**Exercise**

The band gap of a thin insulating film is often computed with the GW method, in which electrons interact through a screened Coulomb force. Programs with periodic cells repeat the film endlessly, separated by vacuum. The copies add screening that an isolated film lacks, so the computed gap is too small.

The curves estimate this error, $\Delta E = E_\text{gap}(\text{stack}) - E_\text{gap}(\text{isolated})$, from classical electrostatics. Each film is a sharp-edged slab of thickness $d$ and dielectric constant $\varepsilon$, repeated with period $L$. Orbitals on different slabs do not overlap, and the sum over momenta normal to the film is taken as converged.

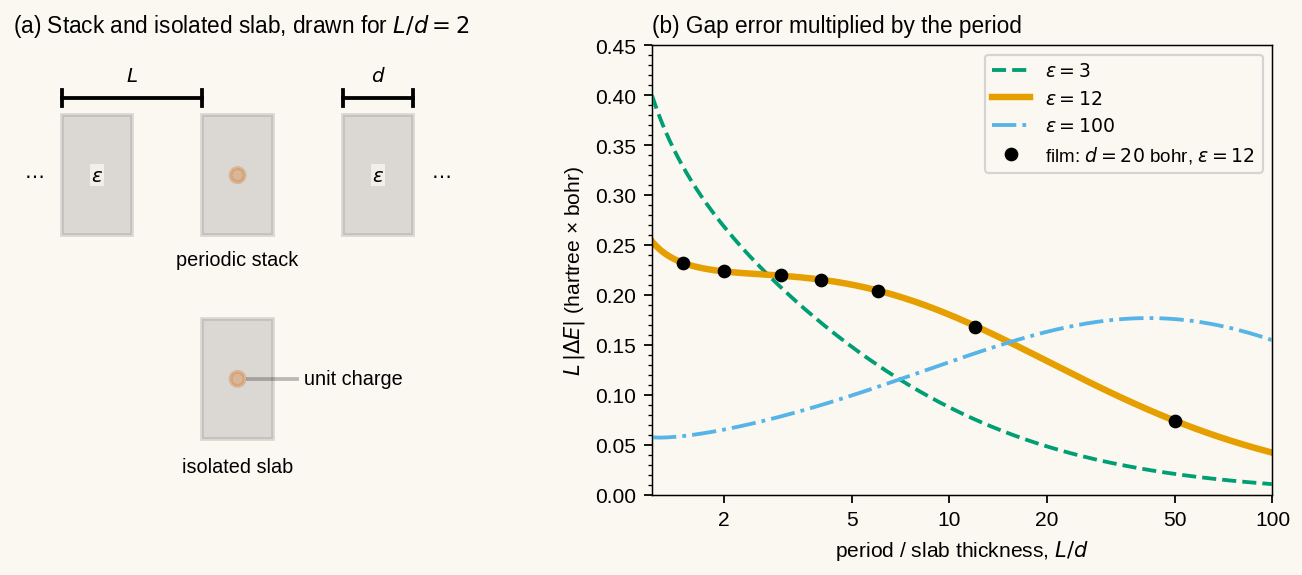

The vertical axis shows the product $f = L\,|\Delta E|$. The black dots belong to one particular film, 20 bohr thick.

1. A different film has $\varepsilon = 12$ and $d = 10$ bohr, and is computed with $L = 60$ bohr. Find its gap error. How does the error change if you double the period and the thickness together? And if you double only the period?

2. Three films, each 10 bohr thick, have $\varepsilon = 3$, 12 and 100. Each is computed at $L = 100$ and $L = 200$ bohr. A colleague plots the two gaps against $1/L$, draws a straight line and takes its value at $1/L = 0$. For each film, decide whether this is closer to the isolated gap than the uncorrected result at 200 bohr.

3. Turn your answer into a test that can be applied to any curve in panel (b) when the larger period is twice the smaller. Where do the green and orange curves fail it?

**Solution**

**1. One curve, many films.** Classical electrostatics has no length of its own. If every distance is doubled, the potential of a given charge is halved. The product $f$ can therefore depend only on $L/d$ and $\varepsilon$, and the orange curve serves every film with $\varepsilon = 12$, whatever its thickness.

Here $L/d = 6$, where there is a black dot at about 0.205 hartree × bohr. Hence

$$|\Delta E| \approx \frac{0.205}{60} \approx 3.4\ \text{mHa},$$

or about 0.09 eV. Doubling $L$ and $d$ together leaves you on the same dot, and the error halves to 1.7 mHa.

Doubling only $L$ moves you to the next dot on the right. Divide its height by 120 bohr and you get 1.4 mHa. The error has fallen by more than half because the curve itself has fallen. An exact $1/L$ law holds for enlarging the whole geometry; adding vacuum follows the shape of the curve.

**2. What the straight line leaves behind.** Since the computed gap is too small, write it as $E(L) = E_\infty - f/L$, where $E_\infty$ is the isolated gap. A line in $1/L$ through periods $L_1$ and $L_2$ reaches

$$\frac{L_2E(L_2)-L_1E(L_1)}{L_2-L_1} = E_\infty - \frac{f_2-f_1}{L_2-L_1}.$$

Only the change in height between two points of the curve matters. A horizontal curve would give a perfect extrapolation, a falling one gives a gap that is too large, and a rising one gives a gap that is too small.

The two periods correspond to $L/d = 10$ and 20.

- **$\varepsilon = 3$, green.** The curve drops from about 0.088 to 0.049. The line overshoots by $0.039/100$ hartree, or 0.39 mHa. The uncorrected error at 200 bohr is $0.049/200$ hartree, about 0.25 mHa. The extrapolation has made the result worse.
- **$\varepsilon = 100$, blue.** The curve rises from about 0.133 to 0.163. The line stops 0.30 mHa short of the isolated gap, against an uncorrected error of about 0.8 mHa. It helps.
- **$\varepsilon = 12$, orange.** Reading the same two positions gives an overshoot of a little under 0.5 mHa, against an uncorrected error of about 0.7 mHa. It helps, modestly.

The weakly screening film has the smallest error to begin with, and it is the one that the extrapolation harms.

**3. The one-third test.** Set $L_2 = 2L_1$. On a falling curve the line leaves $(f_1-f_2)/L_1$, while the larger cell alone leaves $f_2/(2L_1)$. The line does harm when

$$f_1 - f_2 > \tfrac12 f_2, \qquad\text{that is,}\qquad f_2 < \tfrac23 f_1.$$

So place one finger at $L/d$ and another at twice that value. If the curve has lost more than a third of its height, keep the result of the larger cell.

The green curve fails for every doubling that fits in the panel. The orange curve passes on its long shoulder and begins to fail when the smaller period is between 17 and 18 times $d$: from there to twice the period, it drops from about 0.144 to 0.096. For the film marked by dots, that means a smaller period of about 350 bohr.

Further right, the test must fail for all three materials. Once the vacuum is wide enough, the error at fixed thickness falls as $1/L^2$: the field reaching a distant slab weakens as $1/L^2$, the potential returned per unit area as $1/L^4$, and the area that responds grows as $L^2$. Then $f$ halves with each doubling, and the straight line turns the remaining error into one twice as large, with the opposite sign. The last stretch of the green curve, from 50 to 100, is already close to this limit. The blue curve has only just passed its crest.